\section*{The singular Lambert-W well and its number of bound states}

\subsection*{Premises}

I consider a nonrelativistic particle of mass $m$ in a central potential $V(x)$, where $x$ is the distance from the centre, and I take the angular momentum to be zero. With the wave function written as $\psi(x)/x$, the Schr\"odinger equation is
\begin{equation}
-\frac{\hbar^2}{2m}\frac{d^2\psi}{dx^2}+V(x)\,\psi=E\,\psi ,
\qquad \psi(0)=0,\qquad 0<x<\infty .
\label{eq:radial}
\end{equation}
By a bound state I mean a square-integrable solution with $E<0$. I write $N$ for the number of these s-wave states and do not count spin. The potential is
\begin{equation}
V(x)=V_0\,\frac{z}{1+z},\qquad z=W\!\left(-e^{-1-x/\sigma}\right),
\qquad V_0>0,\quad \sigma>0 .
\label{eq:pot}
\end{equation}
Here $W(\xi)$ is the principal branch of the Lambert function, the solution of $We^{W}=\xi$ with $W\ge -1$. As $x$ runs from $0$ to $\infty$, the argument rises from $-1/e$ to $0$ and $z$ rises from $-1$ to $0$.

I measure length in units of $\sigma$ and use the dimensionless quantities
\begin{equation}
s=\frac{x}{\sigma},\qquad
g=\frac{\sigma\sqrt{2mV_0}}{\hbar},\qquad
\kappa=\frac{\sigma\sqrt{-2mE}}{\hbar},\qquad
\lambda=\sqrt{g^2+\kappa^2}.
\label{eq:units}
\end{equation}
All the roots are taken nonnegative, so $\lambda>\kappa\ge0$ for $E\le0$. With $w=-V/V_0$, equation \eqref{eq:radial} becomes
\begin{equation}
\frac{d^2\psi}{ds^2}+\left(g^2w-\kappa^2\right)\psi=0 .
\label{eq:scaled}
\end{equation}
The function $w(s)$ contains no parameter, so $N$ depends on $m$, $V_0$ and $\sigma$ through the single coupling $g$.

\subsection*{The shape of the well}

I put $u=-z$. The definition of $W$ then reads $ue^{-u}=e^{-1-s}$, and its logarithm gives the well in parametric form:
\begin{equation}
s=u-1-\ln u,\qquad w=\frac{u}{1-u},\qquad 0<u<1 .
\label{eq:param}
\end{equation}
The centre is at $u=1$ and infinity is at $u=0$. Differentiating the first relation, I get
\begin{equation}
\frac{ds}{du}=-\frac{1-u}{u},\qquad
\frac{d}{ds}=-\frac{u}{1-u}\,\frac{d}{du},\qquad
w\,ds=-du .
\label{eq:jac}
\end{equation}
Thus $u$ falls as $s$ grows. Since $w$ is positive and increases with $u$, the potential is negative and rises monotonically towards zero.

Near the centre I set $u=1-t$ and expand the logarithm, which gives $2s=t^2+\tfrac23t^3+O(t^4)$. The square root is $\sqrt{2s}=t+\tfrac13t^2+O(t^3)$, and therefore $1/t=1/\sqrt{2s}+\tfrac13+O(\sqrt s)$. Because $w=1/t-1$,
\begin{equation}
V=-V_0\left[\sqrt{\frac{\sigma}{2x}}-\frac23+O\!\left(\sqrt{x/\sigma}\right)\right],
\qquad x\to0 .
\label{eq:near}
\end{equation}
Far away $u$ tends to zero, and $u=e^{-1-s}e^{u}$ gives $u=e^{-1-s}[1+O(e^{-s})]$. The factor $1/(1-u)$ in $w$ is also $1+O(e^{-s})$, so
\begin{equation}
V=-V_0\,e^{-1-x/\sigma}\left[1+O\!\left(e^{-x/\sigma}\right)\right],
\qquad x\to\infty .
\label{eq:far}
\end{equation}
The well has an inverse-square-root core and an exponential tail. The core is integrable, so the solutions of \eqref{eq:scaled} and their first derivatives have finite limits at $s=0$, and I can impose $\psi(0)=0$ by direct substitution.

The last relation in \eqref{eq:jac} turns each moment of the well into an elementary integral:
\begin{equation}
\int_0^\infty s^k\,w\,ds=\int_0^1(u-1-\ln u)^k\,du .
\label{eq:moment}
\end{equation}
For $k=0$ the value is $1$. For $k=1$ I use $\int_0^1(u-1)\,du=-\tfrac12$ and $\int_0^1\ln u\,du=-1$. For $k=2$ I use $\int_0^1(u-1)^2du=\tfrac13$, $\int_0^1(u-1)\ln u\,du=\tfrac34$ and $\int_0^1\ln^2u\,du=2$. The results are
\begin{equation}
\int_0^\infty s\,w\,ds=-\frac12+1=\frac12,\qquad
\int_0^\infty s^2w\,ds=\frac13-\frac32+2=\frac56 .
\label{eq:moments}
\end{equation}

\subsection*{Reduction to Kummer's equation}

Changing the variable in \eqref{eq:scaled} by means of \eqref{eq:jac}, I obtain
\begin{equation}
\frac{d^2\psi}{du^2}+\left(\frac1u+\frac1{1-u}\right)\frac{d\psi}{du}
+\frac{(1-u)\left(\kappa^2-\lambda^2u\right)}{-u^2}\,\psi=0 ,
\label{eq:heun}
\end{equation}
where I have used $\kappa^2(1-u)-g^2u=\kappa^2-\lambda^2u$. This equation has regular singular points at $u=0$ and $u=1$ and an irregular one at infinity, so it is of the confluent Heun class.

I remove the singular point $u=1$ by treating the slope $\chi=-d\psi/ds$ as a second unknown. Let $\theta=u\,d/du$, so that $d/ds=-(1-u)^{-1}\theta$. The definition of $\chi$ and equation \eqref{eq:scaled} then become the pair
\begin{equation}
\theta\psi=(1-u)\,\chi,\qquad
\theta\chi=\left(\kappa^2-\lambda^2u\right)\psi .
\label{eq:system}
\end{equation}
Both right-hand sides are linear in $u$, and nothing is singular at $u=1$. The terms proportional to $u$ are made diagonal by the combinations
\begin{equation}
P=\lambda\psi+\chi,\qquad Q=\lambda\psi-\chi,\qquad
\psi=\frac{P+Q}{2\lambda},\qquad \chi=\frac{P-Q}{2}.
\label{eq:PQ}
\end{equation}
Adding and subtracting the equations \eqref{eq:system}, the first multiplied by $\lambda$, gives $\theta P=\lambda\chi+\kappa^2\psi-\lambda uP$ and $\theta Q=\lambda\chi-\kappa^2\psi+\lambda uQ$. When I express $\psi$ and $\chi$ through $P$ and $Q$, these read
\begin{equation}
\theta P=(p-\lambda u)P-qQ,\qquad
\theta Q=qP-(p-\lambda u)Q ,
\label{eq:PQsystem}
\end{equation}
with the constants
\begin{equation}
p=\frac{\lambda^2+\kappa^2}{2\lambda},\qquad
q=\frac{\lambda^2-\kappa^2}{2\lambda}>0,\qquad
p^2-q^2=\kappa^2 .
\label{eq:pq}
\end{equation}

At $u=0$ the coefficient matrix of \eqref{eq:PQsystem} has zero trace and determinant $q^2-p^2=-\kappa^2$. Its eigenvalues, which are the exponents at that point, are therefore $\pm\kappa$. Since $u$ falls like $e^{-s}$, the decaying solution belongs to $+\kappa$. I factor out this power together with an exponential and write
\begin{equation}
P=u^\kappa e^{-\lambda u}f(y),\qquad
Q=u^\kappa e^{-\lambda u}h(y),\qquad y=2\lambda u .
\label{eq:ansatz}
\end{equation}
Moved past the prefactor, $\theta$ becomes $y\,d/dy+\kappa-y/2$. With a prime for $d/dy$, the system is
\begin{equation}
yf'=(p-\kappa)f-qh,\qquad
yh'=qf-(p+\kappa-y)h .
\label{eq:fh}
\end{equation}
The first equation gives $qh=(p-\kappa)f-yf'$. I multiply the second by $q$ and insert this expression:
\begin{equation}
y\left[(p-\kappa-1)f'-yf''\right]
=q^2f-(p+\kappa-y)\left[(p-\kappa)f-yf'\right].
\label{eq:elim}
\end{equation}
By \eqref{eq:pq}, $q^2=(p+\kappa)(p-\kappa)$, so the terms on the right without a factor $y$ cancel. Dividing the rest by $y$, I arrive at Kummer's equation,
\begin{equation}
yf''+(b-y)f'-af=0,\qquad
a=\kappa-p=-\frac{(\lambda-\kappa)^2}{2\lambda},\qquad b=1+2\kappa .
\label{eq:kummer}
\end{equation}
Since $b\ge1$, its solution regular at $y=0$ is the entire function
\begin{equation}
M(a,b,y)=\sum_{k=0}^\infty\frac{(a)_k}{(b)_k}\frac{y^k}{k!},
\label{eq:M}
\end{equation}
where $(a)_k=a(a+1)\cdots(a+k-1)$ and $(a)_0=1$.

I choose the normalisation $f=(\lambda+\kappa)M(a,b,y)$ and recover $h$ from $qh=-(af+yf')$. The identity $(a+k)(a)_k=a\,(a+1)_k$, applied to each term of the series, gives $aM(a,b,y)+yM'(a,b,y)=aM(a+1,b,y)$. From \eqref{eq:pq} and \eqref{eq:kummer} I have $-a/q=(\lambda-\kappa)/(\lambda+\kappa)$, and so $h=(\lambda-\kappa)M(a+1,b,y)$. Equation \eqref{eq:PQ} now yields the solution as a combination of two Kummer functions:
\begin{equation}
\psi=\frac{u^\kappa e^{-\lambda u}}{2\lambda}
\Big[(\lambda+\kappa)M(a,b,2\lambda u)+(\lambda-\kappa)M(a+1,b,2\lambda u)\Big].
\label{eq:psi}
\end{equation}

\subsection*{The levels}

As $u\to0$ the bracket in \eqref{eq:psi} tends to $2\lambda$, so $\psi$ behaves as $u^\kappa$, that is, as $e^{-\kappa(1+s)}$. A second, independent solution at large $s$ is $\psi\int^s ds'/\psi^2$. For $\kappa>0$ it grows like $e^{\kappa s}$ and is not square-integrable. Every bound state is therefore a multiple of \eqref{eq:psi}, and no s-wave level is degenerate.

It remains to impose $\psi=0$ at the centre, where $u=1$. The bound-state energies are $E=-\hbar^2\kappa^2/(2m\sigma^2)$, where $\kappa$ runs over the positive roots of
\begin{equation}
(\lambda+\kappa)\,M(a,1+2\kappa,2\lambda)
+(\lambda-\kappa)\,M(a+1,1+2\kappa,2\lambda)=0 .
\label{eq:spectrum}
\end{equation}
In this equation $\lambda$ and $a$ depend on $\kappa$ through \eqref{eq:units} and \eqref{eq:kummer}. The number of its positive roots is $N$.

\subsection*{The Bargmann and Calogero bounds}

Bargmann's theorem states that, for a potential with a finite first absolute moment, the number of s-wave bound states is at most $(2m/\hbar^2)\int_0^\infty x|V|\,dx$. The moment is finite by \eqref{eq:moments}, and I find
\begin{equation}
N\le N_{\mathrm B}=g^2\int_0^\infty s\,w\,ds=\frac{g^2}{2}
=\frac{mV_0\sigma^2}{\hbar^2}.
\label{eq:bargmann}
\end{equation}
In particular $N$ is finite, and there is no bound state for $g<\sqrt2$.

Calogero's theorem applies to a potential that is nowhere positive and nowhere decreasing, and I have shown that \eqref{eq:pot} is of this kind. It bounds $N$ by $2/\pi$ times the phase integral at zero energy. With \eqref{eq:param}, \eqref{eq:jac} and the substitution $u=\sin^2\vartheta$, that integral is
\begin{equation}
\frac1\hbar\int_0^\infty\!\sqrt{2m|V|}\,dx
=g\int_0^1\!\sqrt{\frac{1-u}{u}}\,du
=2g\int_0^{\pi/2}\!\cos^2\vartheta\,d\vartheta=\frac{\pi g}{2}.
\label{eq:phase}
\end{equation}
Hence
\begin{equation}
N\le N_{\mathrm C}=g=\frac{\sigma\sqrt{2mV_0}}{\hbar}.
\label{eq:calogero}
\end{equation}
The ratio $N_{\mathrm B}/N_{\mathrm C}$ equals $g/2$. Bargmann's bound is thus the smaller of the two for $g<2$, and Calogero's for $g>2$.

\subsection*{Counting at zero energy}

To find $N$ itself I set $\kappa=0$ in \eqref{eq:psi}. Then $\lambda=g$, $a=-g/2$ and $b=1$, and the solution is
\begin{equation}
\psi_0=\frac{e^{-gu}}{2}
\left[M\!\left(-\frac g2,1,2gu\right)+M\!\left(1-\frac g2,1,2gu\right)\right].
\label{eq:psi0}
\end{equation}
It tends to $1$ as $s\to\infty$. The second solution $\psi_0\int^s ds'/\psi_0^2$ grows linearly in $s$.

Sturm's oscillation theorem applies because $w$ and $sw$ are integrable. It says that $N$ is the number of zeros in $0<s<\infty$ of the zero-energy solution $\varphi$ that vanishes at $s=0$. I claim that $\psi_0$ has the same number of zeros there. If $\varphi$ is proportional to $\psi_0$, there is nothing to prove. Otherwise the two have no common zero, and $\varphi$ grows linearly. Counting the origin, $\varphi$ has $N+1$ zeros, and by Sturm's separation theorem $\psi_0$ has one zero in each of the $N$ intervals between them. Beyond the last zero of $\varphi$, the derivative of $\psi_0/\varphi$ is a nonzero constant Wronskian divided by $\varphi^2$. The ratio is therefore strictly monotonic there, and since it tends to zero at infinity it cannot vanish at a finite $s$. This proves the claim: $N$ is the number of zeros of \eqref{eq:psi0} in $0<u<1$.

I can count these zeros when $g=2n$ with $n$ a positive integer. Both series then terminate and become Laguerre polynomials, $M(-n,1,y)=L_n(y)$, so that
\begin{equation}
\psi_0=\tfrac12\,e^{-y/2}\left[L_n(y)+L_{n-1}(y)\right],\qquad y=4nu .
\label{eq:laguerre}
\end{equation}
The bracket is a polynomial of degree $n$, and I need the number of its zeros in $0<y<4n$. The Laguerre polynomials obey the recurrence
\begin{equation}
yL_k=-kL_{k-1}+(2k+1)L_k-(k+1)L_{k+1},\qquad L_0=1 ,
\label{eq:recurrence}
\end{equation}
in which the first term on the right is absent for $k=0$. I write it out for $k=0,\dots,n-1$. At a zero of the bracket I may replace $L_n$ by $-L_{n-1}$ in the last of these equations, which raises its diagonal coefficient from $2n-1$ to $3n-1$. The $n$ equations then say that $(L_0,\dots,L_{n-1})$ is an eigenvector, with eigenvalue $y$, of the real symmetric tridiagonal matrix $J$ with the entries
\begin{equation}
J_{kk}=2k+1,\quad J_{k,k+1}=J_{k+1,k}=-(k+1)\quad(0\le k\le n-2),
\qquad J_{n-1,n-1}=3n-1 .
\label{eq:J}
\end{equation}

Conversely, no entry next to the diagonal vanishes, so the first $n-1$ rows fix any eigenvector from its first component and make it proportional to $(L_0,\dots,L_{n-1})$. The last row then forces $L_n+L_{n-1}=0$. Each eigenspace is thus one-dimensional. Being real and symmetric, $J$ has $n$ distinct real eigenvalues, and they are the $n$ zeros of the bracket.

Gershgorin's theorem places each eigenvalue in one of the intervals centred on a diagonal entry, with radius equal to the sum of the moduli of the other entries in that row. A row with $k\le n-2$ has centre $2k+1$ and radius $2k+1$, and gives the interval $[0,4k+2]$. The last row has centre $3n-1$ and radius $n-1$, and gives $[2n,4n-2]$. All the eigenvalues therefore lie in $[0,4n-2]$. The value $y=0$ is excluded, because the bracket equals $2$ there. All $n$ zeros lie inside $0<y<4n$, and I conclude that
\begin{equation}
N=n\qquad\text{at}\qquad g=2n .
\label{eq:even}
\end{equation}

Raising $g$ lowers the quadratic form $\int_0^\infty[(d\psi/ds)^2-g^2w\psi^2]\,ds$ for every trial function, since $w>0$. By the min--max principle $N$ is a nondecreasing function of $g$. Any $g$ lies between two consecutive even integers, and $N=0$ at $g=0$, so \eqref{eq:even} gives
\begin{equation}
\left\lfloor\frac g2\right\rfloor\le N\le\left\lceil\frac g2\right\rceil ,
\label{eq:count}
\end{equation}
where the brackets denote rounding down and rounding up. It follows that $|N-g/2|<1$ at every coupling, and that
\begin{equation}
N\sim\frac g2=\frac{\sigma\sqrt{2mV_0}}{2\hbar}=\frac{N_{\mathrm C}}{2},
\qquad g\to\infty .
\label{eq:asymptotic}
\end{equation}
The asymptotic count is half the Calogero bound and equals the phase integral \eqref{eq:phase} divided by $\pi$.

\subsection*{The thresholds}

To choose between the two integers allowed by \eqref{eq:count}, I use the value of $\psi_0$ at the centre,
\begin{equation}
\Phi(g)=\frac{e^{-g}}{2}
\left[M\!\left(-\frac g2,1,2g\right)+M\!\left(1-\frac g2,1,2g\right)\right].
\label{eq:Phi}
\end{equation}
The function $\psi_0$ is positive at infinity and changes sign at each of its $N$ zeros, which are simple because it is a nontrivial solution of a second-order equation. Wherever $\Phi$ does not vanish, its sign is therefore $(-1)^N$. The zeros of \eqref{eq:laguerre} lie below $y=4n$, so $\Phi(2n)$ is nonzero and has the sign $(-1)^n$; also $\Phi(0)=1$. Hence $\Phi$ has a root in each interval $2n-2<g<2n$.

To show that there is just one, I differentiate \eqref{eq:scaled} at $\kappa=0$ with respect to $g^2$ and denote this derivative by a dot. Combining the result with the original equation gives
\begin{equation}
\frac{d}{ds}\left(\psi_0\frac{d\dot\psi_0}{ds}-\dot\psi_0\frac{d\psi_0}{ds}\right)
=-w\,\psi_0^2 .
\label{eq:wronskian}
\end{equation}
The expression in parentheses vanishes at infinity, because $\psi_0=1+O(u)$ for every $g$. At a root of $\Phi$ its first term vanishes at the centre too. Integrating over $s$ and using $w\,ds=-du$, I get at such a root
\begin{equation}
\frac{d\Phi}{d(g^2)}\,\left.\frac{d\psi_0}{ds}\right|_{s=0}
=-\int_0^1\psi_0^2\,du<0 .
\label{eq:simple}
\end{equation}
Every root of $\Phi$ is thus simple, and the parity of $N$ changes across it. Between $g=2n-2$ and $g=2n$ the nondecreasing integer $N$ rises by one, so this interval contains a single root, which I call $g_n$. At $g_n$ itself the count is still $n-1$, since a strictly negative level would stay negative under a small decrease of $g$. Under the premises \eqref{eq:radial} and \eqref{eq:pot}, and for any positive $m$, $V_0$ and $\sigma$, the count is therefore
\begin{equation}
N=0\quad\text{for } g\le g_1,\qquad
N=n\quad\text{for } g_n<g\le g_{n+1}.
\label{eq:final}
\end{equation}
Solving $\Phi(g)=0$ numerically, I find $g_1=$ 1.759, $g_2=$ 3.726 and $g_3=$ 5.712.

With these thresholds the count \eqref{eq:final} becomes the staircase that I plot against $g$, together with the asymptotic count $g/2$ and the smaller of the two bounds, Bargmann's $g^2/2$ for $g<2$ and Calogero's $g$ for $g>2$. Each step comes a little before an even value of $g$, where $N$ equals $g/2$ exactly. The staircase stays within one state of the line $g/2$, while Calogero's bound rises twice as steeply as that line.

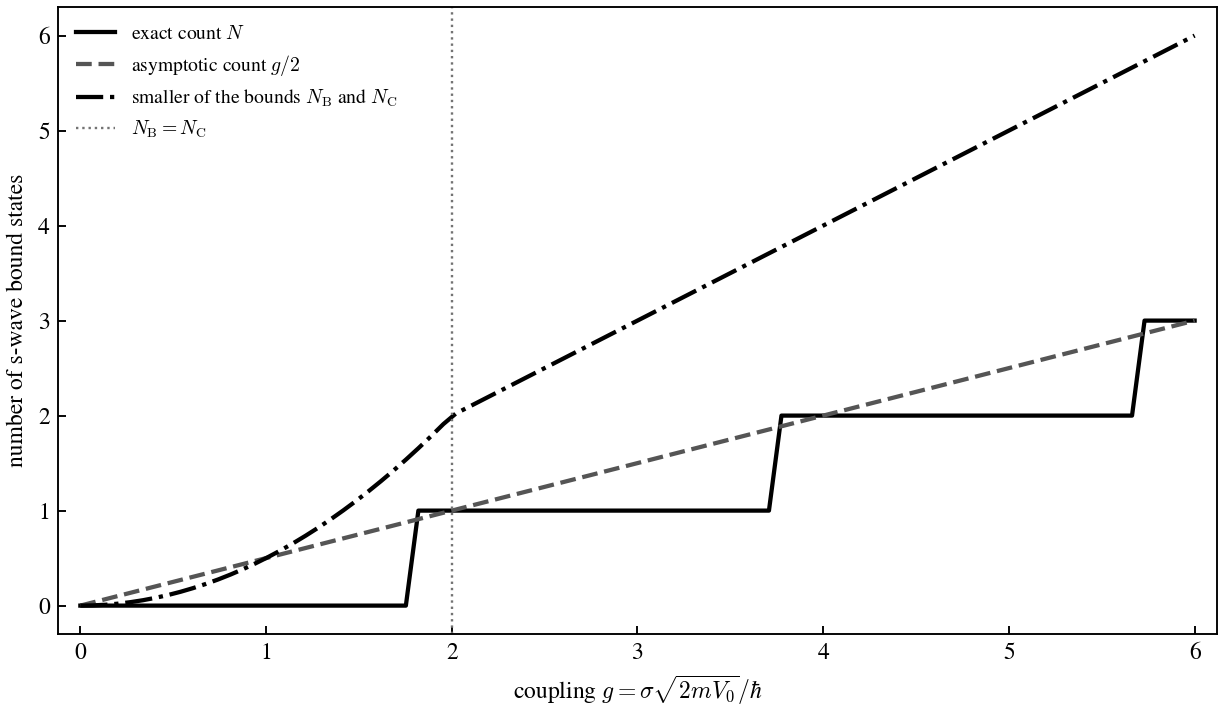

\subsection*{A screened charge in a model of aluminium}

To represent an aluminium line I take a model metal: a free-electron gas at zero temperature, with the free-electron mass for $m$ and an assumed density $n_e$ of 180 nm$^{-3}$. The numbers below belong to this model and are not properties of the real metal. I place in the gas a point charge $Ze_0$, where $e_0$ is the elementary charge, and I assume linear Thomas--Fermi screening. An electron potential energy $V$ then induces the density
\begin{equation}
\delta n=-\mathcal D\,V,\qquad
\mathcal D=\frac{mk_F}{\pi^2\hbar^2},\qquad
k_F=\left(3\pi^2n_e\right)^{1/3},
\label{eq:response}
\end{equation}
where $\mathcal D$ is the density of states per unit volume at the Fermi level, both spins included. Away from the charge, Poisson's equation in SI units becomes $\nabla^2V=(e_0^2\mathcal D/\varepsilon_0)V$. Its decay length is
\begin{equation}
\sigma=\sqrt{\frac{\varepsilon_0}{e_0^2\mathcal D}}=\sqrt{\frac{\pi a_0}{4k_F}},
\qquad a_0=\frac{4\pi\varepsilon_0\hbar^2}{me_0^2}.
\label{eq:TF}
\end{equation}

As a further premise of the model, I replace the screened potential by the well \eqref{eq:pot} with this decay length. I fix its strength by requiring the induced cloud to hold $Z$ electrons. With the second moment in \eqref{eq:moments}, this condition is
\begin{equation}
Z=4\pi\int_0^\infty\delta n\,x^2\,dx=4\pi\mathcal D\,V_0\,\sigma^3\cdot\frac56 .
\label{eq:neutral}
\end{equation}
Eliminating $\mathcal D$ by \eqref{eq:TF}, I obtain
\begin{equation}
V_0=\frac65\,\frac{Ze_0^2}{4\pi\varepsilon_0\sigma},\qquad
g^2=\frac{12}{5}\,\frac{Z\sigma}{a_0}.
\label{eq:match}
\end{equation}
The assumed density gives $k_F=$ 17.5 nm$^{-1}$ and $\sigma=$ 0.0488 nm. For a single and a double charge the results are as follows.

\begin{center}
\begin{tabular}{cccccc}
\hline
$Z$ & $V_0$ (eV) & $N_{\mathrm C}=g$ & $N_{\mathrm B}=g^2/2$ & $\Phi(g)$ & $N$ \\
\hline
1 & 35.4 & 1.49 & 1.11 & 0.189 & 0 \\
2 & 70.8 & 2.10 & 2.21 & −0.181 & 1 \\
\hline
\end{tabular}
\end{center}

For $Z=1$ both bounds leave room for one state. Here $0<g<2$, so \eqref{eq:count} allows $N=0$ or $N=1$, and the positive sign of $\Phi$ selects $N=0$. For $Z=2$ both bounds leave room for two states. Now $2<g<4$, so \eqref{eq:count} allows $N=1$ or $N=2$, and the negative sign of $\Phi$ selects $N=1$. If I treat $Z$ as continuous, \eqref{eq:final} and \eqref{eq:match} put the $n$th threshold at $Z_n=5a_0g_n^2/(12\sigma)$, which gives $Z_1=$ 1.40 and $Z_2=$ 6.27.

For the double charge the single positive root of \eqref{eq:spectrum} is $\kappa=$ 0.189, and the energy unit $\hbar^2/(2m\sigma^2)$ is 16.0 eV. The model thus binds no s-wave state to the single charge, and binds one to the double charge, with a binding energy $-E$ of 0.572 eV and a decay length $\sigma/\kappa$ of 0.258 nm for the radial function $\psi$.